# When the electron gas answers its own push

Raise the chemical potential $\mu$ of a uniform electron gas slightly and ask how far the Fermi sea must grow. Without interactions, its Fermi energy $\mu_0=k_F^2/2$ (atomic units, $k_F$ the Fermi wavevector) rises by the same amount. With them,

$$\mu=\mu_0+\Sigma(k_F,0),$$

where $\Sigma(k_F,0)$ is the self-energy of an electron at the Fermi surface. It is taken here from a one-shot $G_0W_0$ calculation with RPA screening. A denser gas has a more negative $\Sigma(k_F,0)$, which cancels part of the rise in $\mu_0$. So $\mu_0$ must rise further, which lowers $\Sigma$ again. The figure follows this loop, one correction per step, for four values of the density parameter $r_s$ (larger means more dilute).

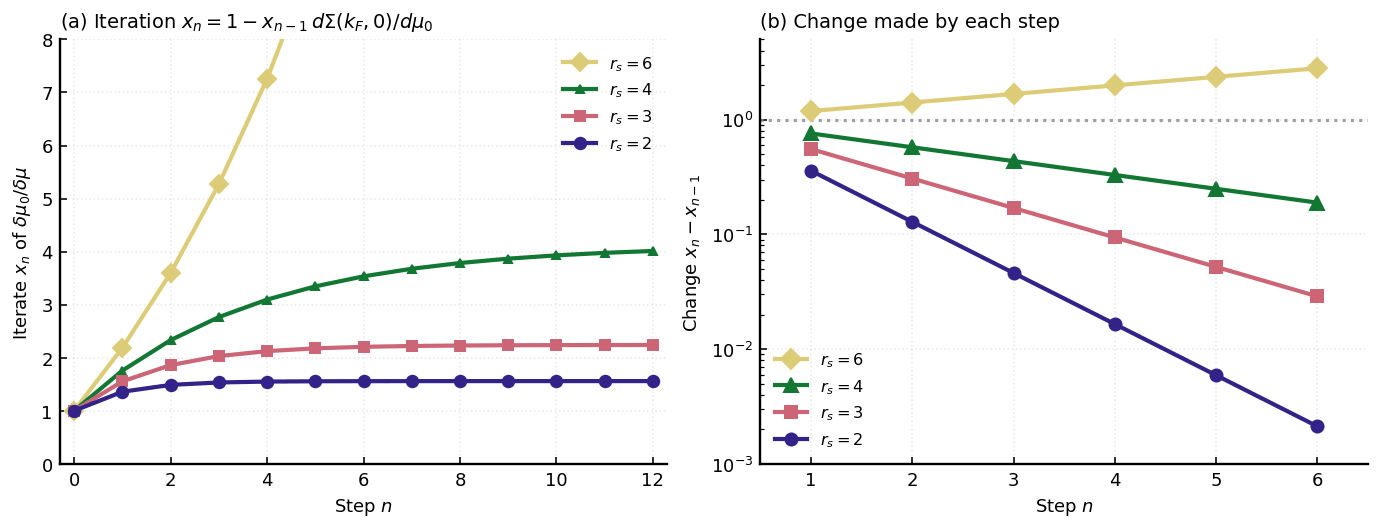

## One number per density

Define the gain $g=-d\Sigma(k_F,0)/d\mu_0$, the total derivative, with $k_F$ moving along. Each step feeds the previous correction back through the same factor, so

$$x_n-x_{n-1}=g^n,\qquad x_n=1+g+g^2+\dots+g^n .$$

This is why every set in panel (b) is straight on the logarithmic axis: its slope is $\log g$, and its first point is $g$ itself. Extended back to $n=0$, all four lines meet at 1.

If $g<1$, the sum settles at

$$\frac{\delta\mu_0}{\delta\mu}=\frac{1}{1-g}=\frac{\kappa}{\kappa_0},$$

the compressibility relative to that of the free gas at the same density, given that $k_F$ is fixed by the density as in the free gas. Try it on the salmon set: read its first point in (b), form $1/(1-g)$, and compare with the plateau in (a). The green curve has the same kind of limit, but its larger gain makes the approach slow; at step 12 it is still about 0.1 short.

## Why dilution raises the gain

Exchange alone gives $\Sigma_x(k_F)=-k_F/\pi$. Since $d\mu_0=k_F\,dk_F$ and $k_F=1.919/r_s$, its gain is

$$g_x=\frac{1}{\pi k_F}\approx\frac{r_s}{6.03}.$$

The growth with $r_s$ reflects a competition of scales: kinetic energy falls as $1/r_s^2$ on dilution, exchange energy only as $1/r_s$.

At $r_s=6$ this gives $g_x\approx0.995$. With exchange alone, the yellow line in (b) would therefore run almost along the dotted line, sinking very slightly. Its visible climb comes from correlation. Screening weakens the bare exchange interaction, yet the complete correlation part of $\Sigma(k_F,0)$ adds to the gain here, because it too becomes more negative as the density rises. That addition carries the loop past 1.

## Estimating the density where the compressibility diverges

The divergence lies where $g=1$, at an $r_s$ between the green and yellow sets. Their gains can be read most sharply from the last points in (b), because taking a sixth root divides a small relative reading error by six. Yellow ends near 2.8, so

$$g_6\approx2.8^{1/6}\approx1.19 .$$

Do the same with the last green triangle to obtain $g_4$. The gain is nearly linear in $r_s$, so a straight line between the two gives

$$r_s^{\,c}\approx4+2\,\frac{1-g_4}{g_6-g_4}.$$

You should land near $5.1$. Exchange alone would have put the divergence at about $6.0$, so correlation moves it to a higher density.

Beyond this point the loop runs away, but the linear equation behind it, $x=1-x\,d\Sigma/d\mu_0$, still has a solution. For yellow it is $1/(1-1.19)\approx-5$: a negative compressibility, which the climbing iterates never approach. In this model the electrons sit in a rigid neutralizing background, and $\mu$ leaves out the electrostatic cost of charging the gas. The negative sign therefore describes the exchange-correlation response at this level of theory, and does not by itself mean that the gas collapses.